**Student:** Stochastic linear response replaces the sum over occupied orbitals by a few random vectors. Why should a few be enough for a nanocrystal as large as Si$_{705}$H$_{300}$?

**Lecturer:** Start with a trace. Let $O$ be a real symmetric matrix in an orthonormal basis of localised orbitals. Draw $I$ vectors $\chi$ with independent entries, $+1$ or $-1$ with equal probability. Angle brackets will average over these signs. Since $\chi_i^2=1$,

$$\chi^{T}O\chi=\operatorname{Tr}O+2\sum_{i<j}O_{ij}\chi_i\chi_j .$$

The products $\chi_i\chi_j$ have zero mean and unit variance, and different pairs are uncorrelated. The average $T$ of $\chi^TO\chi$ over the $I$ vectors therefore has mean $\operatorname{Tr}O$ and

$$\operatorname{Var}T=\frac4I\sum_{i<j}O_{ij}^2=\frac2I\Big(\sum_{ij}O_{ij}^2-\sum_iO_{ii}^2\Big).\tag{1}$$

**Student:** But I want a polarisability. Where is the trace in that?

**Lecturer:** A single site has no off-diagonal element, so the smallest noisy unit has two. Take $N$ uncoupled bonds, each with site 1 at $x=d/2$, site 2 at $x=-d/2$, and two electrons of charge $-e$ and opposite spin. With Pauli matrices in the site basis, a bond has the Hamiltonian $-\tfrac12\Delta\,\sigma_x$. Its occupied orbital $|+\rangle=(1,1)^T/\sqrt2$ lies $\Delta$ below the empty one, and the occupied projector is $P=(1+\sigma_x)/2$.

A field $E\cos\omega t$ along $x$ adds $v\sigma_z\cos\omega t$, with $v=eEd/2$. Write $\varepsilon=\hbar\omega$. Off resonance, first-order perturbation theory changes the occupations of sites 1 and 2 by $\pm s\cos\omega t$, where

$$s=-v\left(\frac1{\Delta-\varepsilon}+\frac1{\Delta+\varepsilon}\right)=-\frac{2\Delta v}{\Delta^2-\varepsilon^2}.$$

The dipole amplitude is $-eds$, so the bond polarisability is $A=e^2d^2\Delta/(\Delta^2-\varepsilon^2)$.

Now project a random vector onto the occupied space and let it evolve in the field. On one bond, $P\chi=(\chi_1+\chi_2)|+\rangle/\sqrt2$. The evolution is linear, so this vector carries the density of the occupied orbital multiplied by $\chi^TP\chi=1+\chi_1\chi_2$. The estimated polarisability is thus $\chi^TO\chi$, with $O$ made of $N$ blocks $AP$ and $\operatorname{Tr}O=NA$.

**Student:** That factor is either 0 or 2. Each vector gets each bond completely wrong!

**Lecturer:** Yes, and it is right on average. If $m$ of the $I$ vectors give 2, the bond enters with the weight

$$w=\frac{2m}{I},\qquad p_m=2^{-I}\binom Im ,\tag{2}$$

where $p_m$ is the probability of $m$. The deviation $\delta=w-1$ is a mean of $I$ independent signs. Hence $|\delta|\le1$, its odd moments vanish, $\langle\delta^2\rangle=1/I$ and $\langle\delta^4\rangle=(3I-2)/I^3$.

Different bonds use different signs, so their weights are independent and the total has variance $NA^2/I$. Equation (1) agrees: each block has $\sum_{ij}O_{ij}^2=A^2$ and $\sum_iO_{ii}^2=A^2/2$. Dividing the standard deviation by $NA$ gives the relative error $(IN)^{-1/2}$.

**Student:** You built that in by uncoupling the bonds.

**Lecturer:** Equation (1) needs less. Call $O$ near-sighted if $\sum_{j\ne i}O_{ij}^2\le C$ in every row, with $C$ independent of system size. For $M$ basis functions, $\operatorname{Var}T\le2CM/I$. If both $M$ and $\operatorname{Tr}O$ are proportional to $N$, the relative error is at most a constant times $(IN)^{-1/2}$. Our model, with $M=2N$ and $C=A^2/4$, attains the bound.

**Student:** Then for a large enough crystal one vector gives me everything.

**Lecturer:** It does not give the local density. The estimated occupation $n_i$ of site $i$ is the average of $2(P\chi)_i^2$ over the vectors. For any real orthogonal projector $P$, this is the quadratic form of the matrix $O_{jk}=2P_{ij}P_{ik}$. Using $\sum_jP_{ij}^2=P_{ii}$, and taking $P_{ii}>0$, equation (1) gives

$$\frac{\operatorname{Var}n_i}{\langle n_i\rangle^2}=\frac2I\left(1-\frac{\sum_jP_{ij}^4}{P_{ii}^2}\right).$$

No factor $1/N$ appears. In the model the bracket is $1/2$, as it must be because $n_i=w$. The local error is $I^{-1/2}$ at every size.

**Student:** Those errors have zero mean, though. They should cancel in the total.

**Lecturer:** Let the density act back on the electrons. Represent the Hartree and exchange-correlation kernel by a frequency-independent on-site constant $U>0$: the potential energy on a site changes by $U$ times the estimated change of its occupation. Keep the same random vectors throughout. Self-consistency then requires

$$s=-\frac{2\Delta wv}{\Delta^2-\varepsilon^2},\qquad v=\frac{eEd}{2}+Us,$$

and the bond polarisability becomes

$$\alpha(w)=\frac{e^2d^2\Delta\,w}{\Delta^2+2\Delta Uw-\varepsilon^2}.\tag{3}$$

The noise-free value is $\alpha(1)$. The dipole is linear in the field but nonlinear in $w$. For $0\le\varepsilon<\Delta$, define $\kappa=2\Delta U/(\Delta^2+2\Delta U-\varepsilon^2)$, which lies between 0 and 1. Then

$$\frac{\alpha(w)}{\alpha(1)}=\frac{1+\delta}{1+\kappa\delta}=1+(1-\kappa)\delta-\frac{\kappa(1-\kappa)\delta^2}{1+\kappa\delta}.$$

The last term is never positive, so it cannot cancel between bonds. Averaging, and pairing $\delta$ with $-\delta$, gives the relative bias

$$B=-\kappa(1-\kappa)\left\langle\frac{\delta^2}{1-\kappa^2\delta^2}\right\rangle=-\frac{\kappa(1-\kappa)}{I}+\mathcal O(I^{-2}),\tag{4}$$

where the fourth moment bounds the remainder. Because $\delta^2\le1$, for every $I$

$$\frac{\kappa(1-\kappa)}{I}\le-B\le\frac{\kappa}{(1+\kappa)I}.$$

All bonds share this bias, so the total has it too. The bonds remain independent, and the relative standard deviation of the total is

$$r=\frac{1-\kappa}{\sqrt{IN}}\,\big[1+\mathcal O(I^{-1})\big].\tag{5}$$

**Student:** Perhaps the $1/I$ is an accident of your fraction.

**Lecturer:** Let a self-consistent result be a function $F$ of the mean of $I$ independent, identically distributed, bounded samples with covariance matrix $\Gamma$. Suppose $F$ has bounded derivatives through fourth order over the range of that mean, and expand about the noise-free point. The linear term averages to zero, and the third and fourth central moments are $\mathcal O(I^{-2})$. What remains is

$$\langle F\rangle-F_{\text{noise-free}}=\frac1{2I}\sum_{ab}\Gamma_{ab}\,\partial_a\partial_bF+\mathcal O(I^{-2}).$$

For $F=\alpha(w)/\alpha(1)$ we have $\Gamma=1$ and $F''(1)=-2\kappa(1-\kappa)$, which reproduces (4).

**Student:** Which error is larger at the size of my crystal?

**Lecturer:** If each of the 705 silicon atoms has four bonds and each of the 300 hydrogen atoms takes up one, there are 1260 Si–Si bonds. Use that as $N$, with all bonds along the field. Assume $\Delta$ = 4 eV, $U$ = 1 eV and $d$ = 0.25 nm, so the numbers are the model's and not silicon's. At $\varepsilon$ = 2 eV we get $\kappa$ = 0.400. With $\epsilon_0$ the vacuum permittivity, the noise-free total is $N\alpha(1)/4\pi\epsilon_0$ = 22.7 nm³.

Summing (3) over the distribution (2) gives the columns marked "sum", beside the leading terms of (5) and (4). All errors are in percent.

| $I$ | local density error | $r$, sum | $r$, leading | $B$, sum | $B$, leading |
|---|---|---|---|---|---|
| 4 | 50 | 0.977 | 0.845 | −6.70 | −6 |
| 16 | 25 | 0.440 | 0.423 | −1.55 | −1.50 |
| 64 | 12.5 | 0.213 | 0.211 | −0.378 | −0.375 |
| 256 | 6.25 | 0.106 | 0.106 | −0.0939 | −0.0938 |

The bias exceeds the scatter in magnitude in the first three rows. At leading order $|B|/r=\kappa\sqrt{N/I}$, so the two are equal at $I=\kappa^2N$, here about 202.

The crossing follows from the different powers of $I$ in (4) and (5), whose leading terms are plotted for $N$ = 1260 and $\kappa$ = 0.400, with the sums from the table as points. The bias falls as $1/I$ and the scatter only as $I^{-1/2}$, so the bias is the larger error of the total to the left of the marked value. The local density error runs parallel to the scatter and lies far above both.

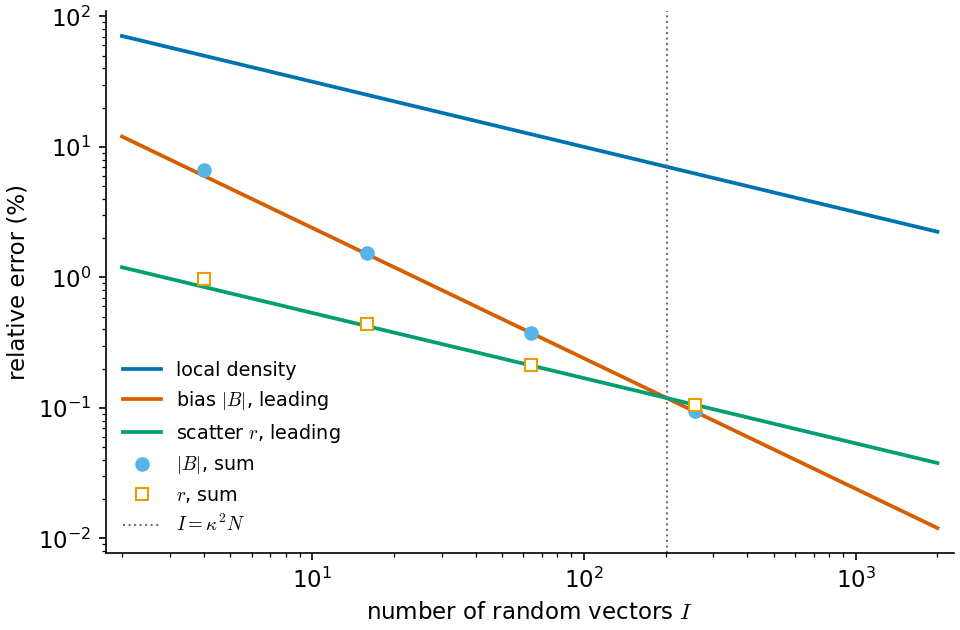

**Student:** Then I'll average many cheap runs.

**Lecturer:** Averaging $L$ independent runs divides $r$ by $\sqrt L$ and leaves $B$ unchanged. The bias is set by the number of vectors that share one self-consistent density.

**Student:** You have stayed below the gap. What happens to the absorption?

**Lecturer:** A bond absorbs at the pole of (3), $\varepsilon_w^2=\Delta^2+2\Delta Uw$, with an oscillator strength proportional to the numerator and hence to $w$. The noise-free spectrum is one line at $\varepsilon_1$ = 4.90 eV. The averaged stochastic spectrum consists of lines with relative strengths $p_mw$, which sum to one. Since $\langle w^2\rangle=1+1/I$ and $\langle w^3\rangle=1+3/I$, the strength-weighted distribution of $\varepsilon_w^2$ has

$$\text{mean}=\varepsilon_1^2+\frac{2\Delta U}{I},\qquad\text{standard deviation}=2\Delta U\,\frac{\sqrt{I-1}}{I}.$$

For $I$ = 16, the same strengths applied to $\varepsilon_w$ itself give a centroid shifted upward by 46.9 meV and a root-mean-square width of 196 meV. Neither depends on $N$: feedback turns the local density noise into a line shift of order $1/I$ and a broadening of order $I^{-1/2}$, and adding bonds reduces neither.